# Response of the split fundamental in a weakly coupled $E\otimes e$ system

## Model and conventions

The $^1E$ singlet of the nitrogen-vacancy (NV) centre is modelled as an orbital doublet of the point group $C_{3v}$, coupled linearly to one harmonic, doubly degenerate vibration of symmetry $e$. Mixing with other electronic states and coupling to other modes are left out. The vibration has coordinates $Q_x,Q_y$, effective mass $M$, force constant $K$ and frequency $\omega=\sqrt{K/M}$. The electronic states are written in a complex basis $|\sigma\rangle$, with $\sigma=\pm1$. With a coupling constant $F$,

$$H=\frac{P_x^2+P_y^2}{2M}+\frac K2\left(Q_x^2+Q_y^2\right)+V,\qquad V=F(Q_x-iQ_y)\,|+\rangle\langle-|+\text{h.c.}\tag{1}$$

The constants $K$ and $F$ describe the electronic energy at fixed nuclei and do not depend on $M$. At a distance $Q$ from the origin the adiabatic potentials are $KQ^2/2\pm|F|Q$. The lower one has its minimum at $Q=|F|/K$, with a depth equal to the Jahn-Teller energy $E_{\rm JT}$. This energy and a dimensionless coupling $k$, which has the sign of $F$, are given by

$$E_{\rm JT}=\frac{F^2}{2K},\qquad k^2=\frac{2E_{\rm JT}}{\hbar\omega}=\frac{F^2M^{1/2}}{\hbar K^{3/2}}.\tag{2}$$

Let $x,y$ be the coordinates in units of $\sqrt{\hbar/M\omega}$. The circular annihilation operators $a_\pm=(a_x\mp ia_y)/\sqrt2$ give $x+iy=a_+^\dagger+a_-$, so that

$$V=k\hbar\omega\left[(a_++a_-^\dagger)\,|+\rangle\langle-|+(a_+^\dagger+a_-)\,|-\rangle\langle+|\right].\tag{3}$$

The uncoupled states $|n_+,n_-,\sigma\rangle$ have $n=n_++n_-$ quanta, energy $(n+1)\hbar\omega$ and vibrational angular momentum $l=n_+-n_-$. Each term of $V$ changes $l$ by one unit and $\sigma/2$ by one unit in the opposite direction. The quantum number $j=l+\sigma/2$ is therefore conserved.

The symmetry operations are fixed as follows. The threefold rotation multiplies $|n_+,n_-,\sigma\rangle$ by $\exp[-2\pi i(l-\sigma)/3]$. The mirror $y\to-y$ turns it into $|n_-,n_+,-\sigma\rangle$. Both leave $H$ unchanged, and because the mirror reverses $j$, the levels $j$ and $-j$ are degenerate.

## The splitting at second order

Since $l$ has the parity of $n$, a given $j$ contains at most one state for each $n$. Nondegenerate perturbation theory thus applies within each $j$, under the premise of weak coupling, $k^2(n+1)\ll1$. There is no first-order shift, because $V$ changes $n$ by one.

For $\sigma=+1$, Eq. (3) leads to $|n_++1,n_-,-\rangle$, higher by $\hbar\omega$, with amplitude $k\hbar\omega\sqrt{n_++1}$. It also leads to $|n_+,n_--1,-\rangle$, lower by $\hbar\omega$, with amplitude $k\hbar\omega\sqrt{n_-}$. The second-order shift is

$$k^2\hbar\omega\,[\,n_--(n_++1)\,]=-2E_{\rm JT}(1+l).$$

For $\sigma=-1$ the roles of $n_+$ and $n_-$ are exchanged, which reverses $l$. Together,

$$E=(n+1)\hbar\omega-2E_{\rm JT}(1+l\sigma).\tag{4}$$

The ground doublet, with $l=0$ and $j=\pm\frac12$, falls by $2E_{\rm JT}$. The four states with $n=1$ form two pairs.

- The states $|1,0,+\rangle$ and $|0,1,-\rangle$ have $l\sigma=+1$ and $j=\pm\frac32$. No state of the same $j$ lies below them, and they fall by $4E_{\rm JT}$. The rotation leaves them unchanged. Their sum is even under the mirror and is $A_1$; their difference is odd and is $A_2$.
- The states $|1,0,-\rangle$ and $|0,1,+\rangle$ have $l\sigma=-1$ and $j=\pm\frac12$. They are pushed up by the ground doublet and down by $n=2$ in equal measure, so they stay in place. The rotation multiplies them by $e^{\pm2\pi i/3}$, and they form an $E$ pair.

Measured from the ground doublet, the fundamental therefore has a lower line ($A_1+A_2$) and an upper line ($E$), with separation $\Delta$:

$$E_{\rm L}=\hbar\omega-2E_{\rm JT},\qquad E_{\rm U}=\hbar\omega+2E_{\rm JT},\qquad \Delta=4E_{\rm JT}.\tag{5}$$

For infrared and Raman transitions within the singlet, take the in-plane dipole moment and the $E$ components of the polarizability to be linear in the coordinates and independent of the electronic state. The transition operators are then combinations of $x\pm iy$. Acting on $|0,0,+\rangle$, the operator $x+iy$ gives $|1,0,+\rangle$ and $x-iy$ gives $|0,1,+\rangle$, each with unit amplitude. The spectrum is a doublet centred on $\hbar\omega$. Its line strengths, meaning squared matrix elements summed over polarizations, are equal at zeroth order in $k$.

## The next order and the numerical solution

A change that leaves Eq. (5) for $\Delta$ unaffected has to be followed to the next order. For $j=m+\frac12$ with $m=0,1,\dots$, repeated action of $V$ generates the chain $|m,0,+\rangle$, $|m+1,0,-\rangle$, $|m+1,1,+\rangle$, $|m+2,1,-\rangle,\dots$ Numbering its members $i=0,1,2,\dots$ gives a tridiagonal matrix,

$$H_{ii}=(m+1+i)\hbar\omega,\quad H_{i,i+1}=kb_i\hbar\omega,\quad b_i^2=\begin{cases}m+1+i/2,& i\text{ even},\\ (i+1)/2,& i\text{ odd}.\end{cases}\tag{6}$$

Let $\epsilon\hbar\omega$ be the shift of member $i$. Write $u=b_i^2$, $u'=b_{i+1}^2$, $d=b_{i-1}^2$ and $d'=b_{i-2}^2$, with zero for a negative index. Eliminating the amplitudes above and below $i$ from the eigenvalue equation gives

$$\epsilon=\frac{k^2u}{\epsilon-1-k^2u'/(\epsilon-2-\cdots)}+\frac{k^2d}{\epsilon+1-k^2d'/(\epsilon+2-\cdots)}.$$

Inserting the leading value $\epsilon=k^2(d-u)$ on the right and expanding yields

$$\epsilon=k^2(d-u)+k^4\left(u^2-d^2-\tfrac12uu'+\tfrac12dd'\right)+O(k^6).$$

The set $(u,u',d,d')$ is $(1,1,0,0)$ for the ground level, $(2,1,0,0)$ for $A_1+A_2$ and $(1,2,1,0)$ for the excited $E$ level. The coefficients of $k^4$ are $\frac12$, $3$ and $-1$, respectively. Through fourth order,

$$\frac{E_{\rm L}}{\hbar\omega}=1-k^2+\tfrac52k^4,\qquad \frac{E_{\rm U}}{\hbar\omega}=1+k^2-\tfrac32k^4,\qquad \Delta=4E_{\rm JT}-\frac{16E_{\rm JT}^2}{\hbar\omega}.\tag{7}$$

The values called numerical below come from diagonalising Eq. (6) with 12 members in each chain. When an added term breaks the conservation of $j$, the product basis with $n_\pm\le4$ is used instead. For Eq. (1) the two bases give the same lines to all figures printed.

## The question

Assume a vibrational quantum $\hbar\omega$ of 60 meV and a Jahn-Teller energy of 0.6 meV, so that $k^2$ is 0.020. The weak coupling is part of this assumption, and all numbers that follow belong to the model, not to the real NV centre.

Equation (5) puts the lines at 58.80 and 61.20 meV, separated by 2.400 meV. Equation (7) reduces the separation to 2.304 meV. The numerical lines lie at 58.86 and 61.16 meV, with a separation of 2.309 meV.

The step from second to fourth order is tested by plotting the separation $\Delta$ against $E_{\rm JT}$ at a fixed $\hbar\omega$ of 60 meV. The numerical separation starts along the straight line $4E_{\rm JT}$ of Eq. (5) and bends below it as the coupling grows. Equation (7) accounts for nearly all of this reduction at the assumed $E_{\rm JT}$ of 0.6 meV, but overestimates it increasingly at stronger coupling.

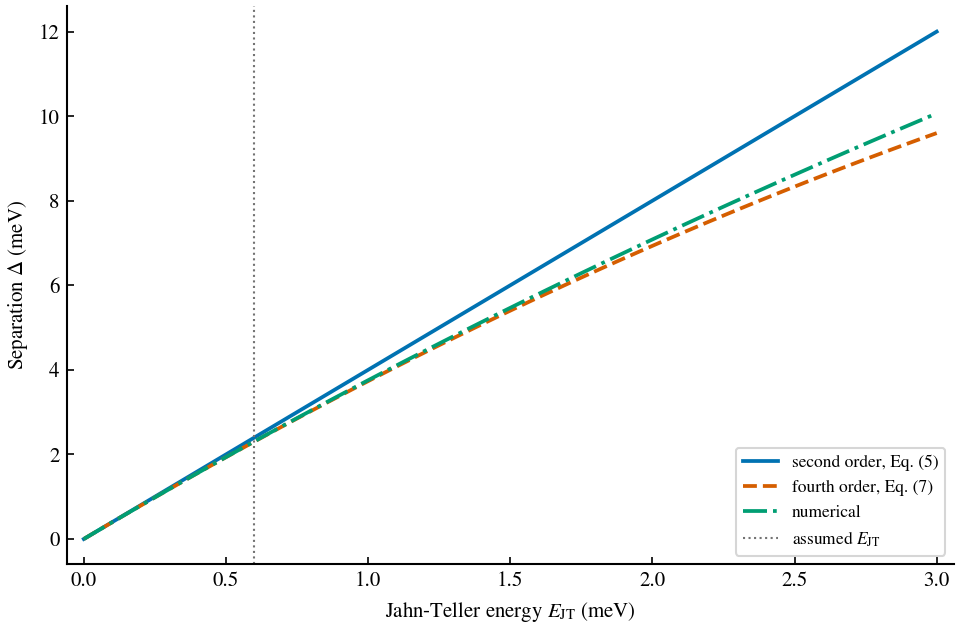

Starting from this reference each time, predict the sign and size of the response when:

(a) $F$ is raised by 10%, or reversed in sign;

(b) carbon of mass 12 amu is replaced by carbon of mass 13 amu (rounded masses);

(c) $K$ is raised by 5.0% at fixed $F$ and $M$;

(d) a quadratic vibronic coupling is added;

(e) a transverse strain splits the electronic doublet;

(f) the levels are reached by emission from a nondegenerate singlet.

For the first three changes the reasoning rests on one relation. The centre of the doublet scales as $(K/M)^{1/2}$ and its separation as $F^2/K$. Differentiating Eq. (5), with the minus sign for the lower line, gives

$$\delta E_{\rm L,U}=\frac{\hbar\omega}{2}\left(\frac{\delta K}{K}-\frac{\delta M}{M}\right)\mp2E_{\rm JT}\left(2\frac{\delta F}{F}-\frac{\delta K}{K}\right).\tag{8}$$

## (a) Stronger coupling

**Reasoning.** The coupling constant enters the separation but not the centre. The lines should move apart symmetrically, and $\Delta$ should grow by twice the fractional change of $F$, about 20%. The fourth-order term of $\Delta$ is negative and grows as $F^4$, so it should take back part of this increase. Reversing $F$ is equivalent to replacing the basis state $|-\rangle$ by its negative, and so changes no level.

**Calculation.** The Jahn-Teller energy becomes 0.726 meV. By Eq. (5) each line moves outward by 0.252 meV, and $\Delta$ grows by 0.504 meV. Equation (7) lowers this increase to 0.459 meV, and the numerical increase is 0.463 meV.

## (b) Heavier nuclei

**Reasoning.** Assume that the mode moves carbon atoms alone, so that $M$ is proportional to the carbon mass. Equation (8) predicts that both lines fall by about 2.5 meV. The separation should stay fixed at second order: the squared matrix elements of $V$ are proportional to the squared zero-point amplitude, hence to $M^{-1/2}$, and the energy denominators $\hbar\omega$ carry the same factor. The first effect on $\Delta$ comes from the term $-16E_{\rm JT}^2/\hbar\omega$. A smaller quantum makes this term more negative, so the doublet should narrow slightly.

**Calculation.** With the new mass $M'$ the quantum is 57.65 meV, and Eq. (5) lowers both lines by 2.35 meV. Equation (7) gives

$$\delta\Delta=-\frac{16E_{\rm JT}^2}{\hbar\omega}\left(\sqrt{M'/M}-1\right),\tag{9}$$

which is -0.0039 meV. The numerical change is -0.0035 meV, a narrowing of 0.15%.

This response distinguishes the doublet from one formed by two uncoupled carbon vibrations. With unequal force constants these would also give two lines, but their separation would scale as $M^{-1/2}$ and shrink by 3.9%, more than ten times as much.

## (c) A stiffer mode

**Reasoning.** A larger $K$ raises the frequency and reduces the energy gained by distortion. By Eq. (8) the centre should rise by about 1.5 meV, while the separation shrinks by about 5%. The two effects add for the lower line and compete for the upper one. The upper line still rises if $\hbar\omega/2>2E_{\rm JT}$, that is, if $k^2<\frac12$, which weak coupling ensures. Both lines should move up, the lower one farther.

**Calculation.** The quantum becomes 61.48 meV and the Jahn-Teller energy 0.571 meV. Equation (5) raises the lower line by 1.54 meV and the upper line by 1.42 meV. The separation changes by −0.114 meV at second order, by −0.103 meV through fourth order, and by −0.104 meV numerically.

## (d) Quadratic coupling

Add the term

$$V_2=g\,(x+iy)^2\,|+\rangle\langle-|+\text{h.c.},$$

with real $g$ and $|g|\ll\hbar\omega$. It conserves $l-\sigma$ and is even under the mirror, so the symmetry remains $C_{3v}$. It changes $j$ by $\pm3$.

**Reasoning.** At first order in $g$, a level responds if $V_2$ connects two of its own states. The states $j=\pm\frac32$ differ by three units and are connected. The states $j=\pm\frac12$ differ by one unit and are not. The lower line should therefore split symmetrically into its $A_1$ and $A_2$ components, by an amount of order $g$, while the ground level and the upper line stay in place.

**Calculation.** The operator $(a_+^\dagger+a_-)^2$ contains $2a_+^\dagger a_-$, which turns a quantum of negative circulation into one of positive circulation. Hence $\langle1,0,+|V_2|0,1,-\rangle=2g$. To first order in $g$, and dropping terms of order $k^2g$,

$$E_{A_1}=E_{\rm L}+2g,\qquad E_{A_2}=E_{\rm L}-2g.\tag{10}$$

For an assumed $g$ of 0.1 meV, the $A_1$ line should rise and the $A_2$ line fall by 0.200 meV. The numerical shifts are 0.196 and −0.196 meV, and the upper line moves by -0.0003 meV. Since $|1,0,+\rangle$ is an equal mixture of $A_1$ and $A_2$, the doublet becomes a triplet with zeroth-order strengths $1:1:2$ for $A_2$, $A_1$ and $E$. Reversing $g$ exchanges the $A_1$ and $A_2$ lines.

## (e) Transverse strain

Represent a strain that preserves the mirror by the electronic term $s\sigma_x$, where $\sigma_x=|+\rangle\langle-|+|-\rangle\langle+|$ and $0<s\ll\hbar\omega$. The constants $K$ and $F$ are held fixed. Assume thermal equilibrium within the singlet at $k_BT\ll2s$, so that transitions start from the lower component of the ground doublet.

**Reasoning.** The strain reverses $\sigma$ at fixed $l$. In the ground doublet it connects two degenerate states and lowers one combination by $s$, which raises both lines. For $n=1$ it connects $l\sigma=+1$ with $l\sigma=-1$, the two levels already separated by $\Delta$. These repel, so the separation should grow, quadratically at small $s$. The lower excited level acquires the same electronic polarization as the initial state, so the lower line should gain strength.

**Calculation.** Treat $E_{\rm JT}$ and $s$ as small quantities of the same order, and drop terms of order $k^2s$. Equation (4) then becomes a two-by-two matrix for each $n$ and $l$,

$$H_{\rm eff}=(n+1)\hbar\omega-2E_{\rm JT}(1+l\sigma_z)+s\sigma_x,$$

where $\sigma_z|\sigma\rangle=\sigma|\sigma\rangle$. The initial state has $\sigma_x=-1$ and energy $\hbar\omega-2E_{\rm JT}-s$. For either $l=\pm1$ the excited levels lie at $2\hbar\omega-2E_{\rm JT}\mp R$, with $R=\sqrt{4E_{\rm JT}^2+s^2}$. The lower one has $\langle\sigma_x\rangle=-s/R$. The operators $x\pm iy$ leave the electronic factor unchanged, so the lower line takes a share $w_{\rm L}=(1-\langle\sigma_x\rangle)/2$ of the strength:

$$E_{\rm L,U}=\hbar\omega+s\mp R,\qquad \Delta=2R,\qquad w_{\rm L}=\frac12\left(1+\frac sR\right).\tag{11}$$

For an assumed $s$ of 0.9 meV, the separation grows from 2.40 to 3.00 meV, and $w_{\rm L}$ grows from $\frac12$ to 0.80. In the numerical spectrum each excited level is a close pair. The means of the two pairs are 2.89 meV apart, and the lower pair carries a share 0.81 of the strength of the fundamental.

For $E_{\rm JT}\ll s\ll\hbar\omega$, Eq. (11) gives $E_{\rm L}\to\hbar\omega$ and $w_{\rm L}\to1$. Although the levels move farther apart, the spectrum then reduces to a single line at the uncoupled frequency.

## (f) Emission from a nondegenerate singlet

Let the initial state be a $^1A_1$ state in its vibrational ground level. Assume that it has the same harmonic potential, centred at $Q=0$, and that its in-plane transition dipole to the doublet is independent of the coordinates.

**Reasoning.** The transition now changes the electronic state and leaves the vibrational wave function as it is. It projects onto $|0,0,\pm\rangle$, which have $j=\pm\frac12$. The $A_1+A_2$ level has $j=\pm\frac32$ and is absent from the emission at every order in $k$. The excited $E$ level appears through its admixture of $|0,0,\pm\rangle$. The doublet should be replaced by one weak sideband, displaced from the zero-phonon line by more than $\hbar\omega$.

**Calculation.** To first order in $k$, Eq. (6) gives the excited $j=\frac12$ state as

$$|1,0,-\rangle+k\,|0,0,+\rangle-k\,|1,1,+\rangle.$$

The sideband therefore has a strength $k^2$ relative to the zero-phonon line at leading order, and lies below it in photon energy by $E_{\rm U}$. The predicted ratio is 0.0200 and the numerical ratio is 0.0196. Taking the displacement for the vibrational quantum would overestimate $\hbar\omega$ by $2E_{\rm JT}$, which is 1.20 meV; the numerical excess is 1.16 meV.

## Comparison of the responses

The table collects the shifts, in meV, for the four changes that preserve a two-line pattern. Each shift is measured from the reference value obtained by the same method, and the numerical strain entries refer to the means of the pairs.

| Change | Method | $\delta E_{\rm L}$ | $\delta E_{\rm U}$ | $\delta\Delta$ |
|---|---|---|---|---|
| (a) Coupling | Eq. (5) | -0.252 | 0.252 | 0.504 |
| | numerical | -0.227 | 0.236 | 0.463 |
| (b) Mass | Eq. (5) | -2.354 | -2.354 | 0 |
| | numerical | -2.352 | -2.355 | -0.004 |
| (c) Stiffness | Eq. (5) | 1.539 | 1.425 | -0.114 |
| | numerical | 1.533 | 1.429 | -0.104 |
| (e) Strain | Eq. (11) | 0.600 | 1.200 | 0.600 |
| | numerical | 0.594 | 1.171 | 0.577 |

At second order the coupling changes the separation at a fixed centre, and the mass moves the centre at a fixed separation. Stiffening raises the centre and narrows the doublet, whereas transverse strain raises the centre and widens it.

At fixed mass and without transverse strain, Eq. (5) can be inverted. With the centre $\bar E=(E_{\rm L}+E_{\rm U})/2$, and primes for the values after a change,

$$\frac{K'}{K}=\left(\frac{\bar E'}{\bar E}\right)^2,\qquad \frac{F'}{F}=\frac{\bar E'}{\bar E}\sqrt{\frac{\Delta'}{\Delta}}.\tag{12}$$

Applied to the numerical lines of case (c), this returns a change of 5.00% in $K$ and of 0.13% in $F$. Since $F$ was held fixed, the second figure is the error made by omitting the terms of order $k^4$ and higher. At second order in $k$, the two line positions separate a change of stiffness from a change of vibronic coupling.